# Acoustic hole mobility from four states

## Premises and conventions

The system is a model of biaxially strained p-type GaN at 600 K. Two valence bands, heavy (h) and light (l), meet at the valence-band top. The following premises define the model.

1. Both bands are isotropic and parabolic. Hole energy is counted downward from the top, $\varepsilon=\hbar^2k^2/2m_i$ with $i=h,l$, so a hole has charge $+e$ and speed $v_i=\sqrt{2\varepsilon/m_i}$. The assumed masses are $m_h=$ 1.6 $m_e$ and $m_l=$ 0.4 $m_e$.
2. The holes are non-degenerate, with equilibrium occupation $f_0\propto e^{-\varepsilon/k_BT}$.
3. Scattering is elastic and short-ranged. Its squared matrix element, summed over the two spin partners of the final state, has one value for all transitions, within a band and between bands.
4. The field $F$ is weak and points along $x$. The response is taken to first order in $F$.
5. The strain splitting of the two band tops is first set to zero. The last section restores it.

Two mass sums occur throughout:

$$M=m_h^{3/2}+m_l^{3/2},\qquad S=m_h^{1/2}+m_l^{1/2}.$$

## Four states on one energy shell

Elastic scattering leaves each energy shell closed, so the shells can be treated one at a time. The density of states of band $i$ at energy $\varepsilon$ is proportional to $m_i^{3/2}\sqrt\varepsilon$. Band $i$ therefore holds the fraction $w_i=m_i^{3/2}/M$ of the shell.

Let $u$ be the cosine of the angle between velocity and field. On a sphere $u$ is uniformly distributed over $[-1,1]$. The small model replaces this range by the two values $u=\pm1/\sqrt3$, with equal weight. The shell then has four classes of states,

$$(h,+),\quad(h,-),\quad(l,+),\quad(l,-),$$

with weights $w=(w_h/2,\;w_h/2,\;w_l/2,\;w_l/2)$ and field-direction velocities $v_a=\pm v_i/\sqrt3$.

Let $\Gamma=1/\tau(\varepsilon)$ be the total scattering rate out of a state. By premise 3 the rate into class $b$ is proportional to the number of states in $b$, so it equals $\Gamma w_b$ whatever the initial state. All four classes thus share one $\tau(\varepsilon)$. The occupation $f_a$ per state changes by collisions as

$$\left(\frac{df_a}{dt}\right)_{\rm coll}=\sum_b\Gamma w_b(f_b-f_a)=-\sum_bK_{ab}f_b,\qquad K_{ab}=\Gamma(\delta_{ab}-w_b).$$

The characteristic polynomial of this $4\times4$ matrix is

$$\det(\lambda-K)=\lambda(\lambda-\Gamma)^3 .$$

The eigenvalue 0 belongs to a uniform change of occupation, which collisions cannot relax. The eigenvalue $\Gamma$ belongs to every vector with $\sum_bw_b\,\delta f_b=0$.

In the steady state the field term balances the collision term. With $\partial f_0/\partial\varepsilon=-f_0/k_BT$ this gives

$$\sum_bK_{ab}\,\delta f_b=\frac{eFv_a}{k_BT}\,f_0 .$$

The two directions of each band have opposite velocities and equal weights, so $\sum_aw_av_a=0$. The right-hand side therefore lies in the space with eigenvalue $\Gamma$. Requiring that the field leave the shell population unchanged, $\sum_aw_a\delta f_a=0$, fixes the solution:

$$\frac{\delta f_a}{f_0}=\frac{eF\tau(\varepsilon)}{k_BT}\,v_a .$$

The mean velocity on the shell is $\sum_aw_av_a\,\delta f_a/f_0$. The sum needed is

$$\sum_aw_av_a^2=\sum_i\frac{m_i^{3/2}}{M}\,\frac{2\varepsilon}{3m_i}=\frac{2\varepsilon}{3}\,\frac SM .$$

Division by $F$ gives the mobility of the shell,

$$\mu(\varepsilon)=\frac{2\varepsilon}{3k_BT}\,e\tau(\varepsilon)\,\frac SM .$$

The mass factor simplifies. A sum of cubes factorises as $a^3+b^3=(a+b)(a^2-ab+b^2)$, and with $a=\sqrt{m_h}$, $b=\sqrt{m_l}$ this reads

$$\frac MS=m_c,\qquad m_c=m_h+m_l-\sqrt{m_hm_l}.$$

At given $\tau(\varepsilon)$, the two bands thus enter the mobility through one conductivity mass, here $m_c=$ 1.20 $m_e$.

## Thermal average

Let $x=\varepsilon/k_BT$. The holes are distributed over the shells with probability density $\sqrt x\,e^{-x}/\Gamma(3/2)$, where $\Gamma(\cdot)$ with an argument is the gamma function. Averaging $\mu(\varepsilon)$ and using $\tfrac32\Gamma(3/2)=\Gamma(5/2)$ gives

$$\boxed{\;\mu=e\langle\tau\rangle\,\frac{m_h^{1/2}+m_l^{1/2}}{m_h^{3/2}+m_l^{3/2}}=\frac{e\langle\tau\rangle}{m_c},\qquad
\langle\tau\rangle=\frac{\int_0^\infty\tau\,x^{3/2}e^{-x}dx}{\int_0^\infty x^{3/2}e^{-x}dx}\;}$$

## The acoustic scattering time

Take one isotropic longitudinal acoustic branch with $\omega=sq$, mass density $\rho$ and stiffness $C=\rho s^2$. It couples through a deformation potential $D$. If $\hbar\omega\ll k_BT$, absorption and emission both have the phonon factor $k_BT/\hbar\omega$. Each process then has the squared matrix element

$$D^2q^2\,\frac{\hbar}{2\rho V\omega}\,\frac{k_BT}{\hbar\omega}=\frac{D^2k_BT}{2CV},$$

where $V$ is the volume. The wave vector $q$ has dropped out, as premise 3 requires. The two processes add to $D^2k_BT/CV$.

The density of final states per volume, for one spin, is $m_i^{3/2}\sqrt\varepsilon/(\sqrt2\,\pi^2\hbar^3)$ in band $i$. Fermi's golden rule, summed over both bands, gives

$$\frac1{\tau(\varepsilon)}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{C}\,\frac{M\sqrt\varepsilon}{\sqrt2\,\pi^2\hbar^3}=\frac{\sqrt2\,D^2k_BT\,M\sqrt\varepsilon}{\pi\hbar^4C}.$$

Hence $\tau=\tau_0x^{-1/2}$ with

$$\tau_0=\frac{\pi\hbar^4C}{\sqrt2\,D^2M(k_BT)^{3/2}},\qquad\langle\tau\rangle=\tau_0\,\frac{\Gamma(2)}{\Gamma(5/2)}=\frac{4\tau_0}{3\sqrt\pi}.$$

Insertion into the boxed result yields

$$\mu=\frac{2\sqrt{2\pi}\,e\hbar^4C}{3D^2(k_BT)^{3/2}\,M\,m_c}.$$

For the numbers, $C$ is set to the compiled GaN value $C_{11}=$ 390 GPa (Oses 2018), which the model keeps at 600 K. The deformation potential is assumed to be $D=$ 8 eV. Then $\tau_0=$ 43.7 fs, $\langle\tau\rangle=$ 32.9 fs and

$$\mu=\frac{e\langle\tau\rangle}{m_c}$$

equals 48.2 cm²/(V s). This is the mobility of the model, since it rests on assumed masses and an assumed deformation potential.

## One shell is enough

For acoustic scattering even the energy integral can be replaced by a single shell. With $\tau=\tau_0x^{-1/2}$ the shell mobility is

$$\mu(\varepsilon)=\frac23\sqrt x\,\frac{e\tau_0}{m_c}.$$

The thermal mean of $\sqrt x$ is $\Gamma(2)/\Gamma(3/2)=2/\sqrt\pi$. A shell with $\sqrt{x_*}=2/\sqrt\pi$ therefore has the thermal mobility:

$$\varepsilon_*=\frac4\pi\,k_BT,\qquad\tau_*=\tau(\varepsilon_*)=\frac{\sqrt\pi}{2}\,\tau_0 .$$

Here $\varepsilon_*=$ 65.8 meV and $\tau_*=$ 38.7 fs. The assumed mass ratio of 4 gives $w_h=8/9$ and $w_l=1/9$, so the collision matrix is

$$K=\frac1{\tau_*}\left[\mathbf 1-\begin{pmatrix}4/9&4/9&1/18&1/18\\4/9&4/9&1/18&1/18\\4/9&4/9&1/18&1/18\\4/9&4/9&1/18&1/18\end{pmatrix}\right].$$

For an assumed field of 1 kV/cm its solution is as follows.

| Class | Weight | Velocity along the field (m/s) | $\delta f/f_0$ |
|---|---|---|---|
| $(h,+)$ | 4/9 | 6.95 × 10⁴ | 0.00520 |
| $(h,-)$ | 4/9 | −6.95 × 10⁴ | −0.00520 |
| $(l,+)$ | 1/18 | 1.39 × 10⁵ | 0.0104 |
| $(l,-)$ | 1/18 | −1.39 × 10⁵ | −0.0104 |

Every $|\delta f|/f_0$ lies below 1/50. The sum of weight × velocity × $\delta f/f_0$ is a drift velocity of 482 m/s. Divided by the field it gives 48.2 cm²/(V s), the same mobility as the thermal formula.

The light band holds 1/9 of the holes. Its share of the current is $m_l^{1/2}/S=1/3$, because at equal $\tau$ the mobility within a band is inversely proportional to its mass.

## Comparison with the full shell

On the full shell the deviation $\delta f_i(u)$ depends on a continuous $u$. The collision term becomes

$$-\frac1\tau\left[\delta f_i(u)-\sum_jw_j\,\frac12\int_{-1}^{1}\delta f_j(u')\,du'\right].$$

The field term is proportional to $v_iu$, which is odd in $u$. The deviation $\delta f_i(u)=eF\tau v_iu\,f_0/k_BT$ is also odd, so the integral over $u'$ vanishes and the equation is satisfied. The mobility contains the directions through the mean of $u^2$ alone:

$$\frac12\int_{-1}^{1}u^2\,du=\frac13=\frac12\left[\left(\tfrac1{\sqrt3}\right)^2+\left(-\tfrac1{\sqrt3}\right)^2\right].$$

The four-state shell and the full shell thus have the same mobility, for any $\tau(\varepsilon)$ allowed by premise 3. The reduction to the one energy $\varepsilon_*$ uses in addition the acoustic law $\tau\propto\varepsilon^{-1/2}$.

The matrix also shows what interband scattering does. If it is removed and the intraband coupling is kept, $K$ splits into two $2\times2$ blocks with relaxation times $\tau M/m_i^{3/2}$. The mobility becomes

$$\mu_{\rm intra}=\sum_i\frac{m_i^{3/2}}{M}\,\frac{e\langle\tau\rangle}{m_i}\,\frac{M}{m_i^{3/2}}=e\langle\tau\rangle\left(\frac1{m_h}+\frac1{m_l}\right).$$

This is 3.75 times the two-band result for the masses chosen. Interband transitions thus lower the mobility of the model by this factor.

## A small strain splitting

Now let strain move the light-band top by $\Delta$ to higher hole energy, and write $\delta=\Delta/k_BT$ and $r=\sqrt{m_l/m_h}$. The masses and the coupling stay fixed. The matrix $K$ keeps its form on each shell, with weights that now depend on energy. For $x>\delta$ the common relaxation time is

$$\tau=\tau_0\,\frac{1+r^3}{\sqrt x+r^3\sqrt{x-\delta}},$$

and for $x<\delta$ the light-band terms are absent. The same steps as before give

$$\frac{\mu(\delta)}{\mu(0)}=\frac{(1+r^3)^2}{(1+r)(1+r^3e^{-\delta})}\left[\int_0^\delta xe^{-x}dx+\int_\delta^\infty\frac{x^{3/2}+r(x-\delta)^{3/2}}{x^{1/2}+r^3(x-\delta)^{1/2}}\,e^{-x}dx\right].$$

Let $s=r/(1+r)$ and $q_l=r^3/(1+r^3)$ be the light band's shares of current and holes at $\delta=0$. To first order in $\delta$ the fraction in the second integral is

$$\frac{1+r}{1+r^3}\left[x-\tfrac32s\,\delta+\tfrac12q_l\,\delta\right].$$

Its remainder is bounded by a constant times $\delta^2/x$, which integrates to order $\delta^2\ln(1/\delta)$. The interval $0<x<\delta$ affects the result at order $\delta^2$. The prefactor contributes $1+q_l\delta$, so

$$\frac{\mu(\delta)}{\mu(0)}\simeq1-\frac32(s-q_l)\,\delta=1-\frac32\,\frac{r(1-r)}{1+r^3}\,\frac{\Delta}{k_BT}.$$

An assumed splitting of 5 meV is below one tenth of $k_BT=$ 51.7 meV. The integral then gives a mobility lower by 2.79 %, and the first-order formula gives 3.22 %. The mobility of the split model is 46.8 cm²/(V s).

How far can the splitting grow before the first-order formula fails? The plot compares $\mu(\delta)/\mu(0)$ from the integral with the first-order formula as $\Delta$ varies, at 600 K and with the masses fixed at $m_h=$ 1.6 $m_e$ and $m_l=$ 0.4 $m_e$. The two agree closely only for small $\Delta$; the integral then levels off while the straight line keeps falling, so the formula increasingly overstates the loss of mobility.

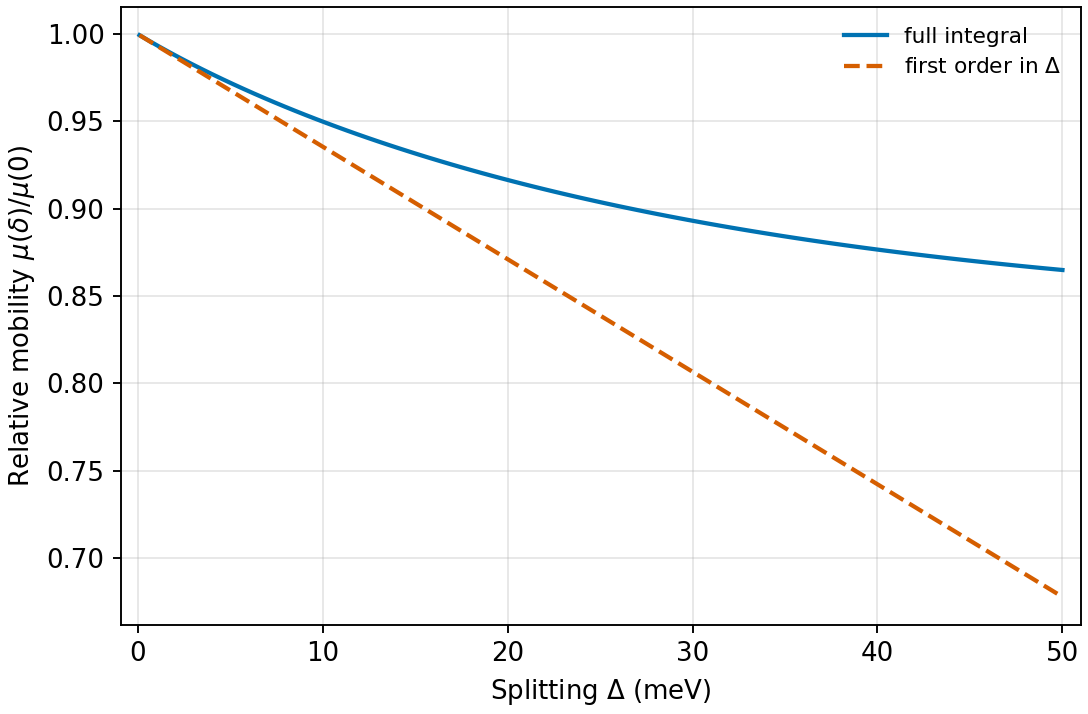

If strain instead moves the heavy-band top by $\Delta$ to higher hole energy, the two bands exchange roles and $r$ is replaced by $1/r$. The coefficient of $\Delta/k_BT$ then changes sign and keeps its magnitude. To first order, the mobility falls when the light band is moved away from the band edge and rises by the same amount when the heavy band is.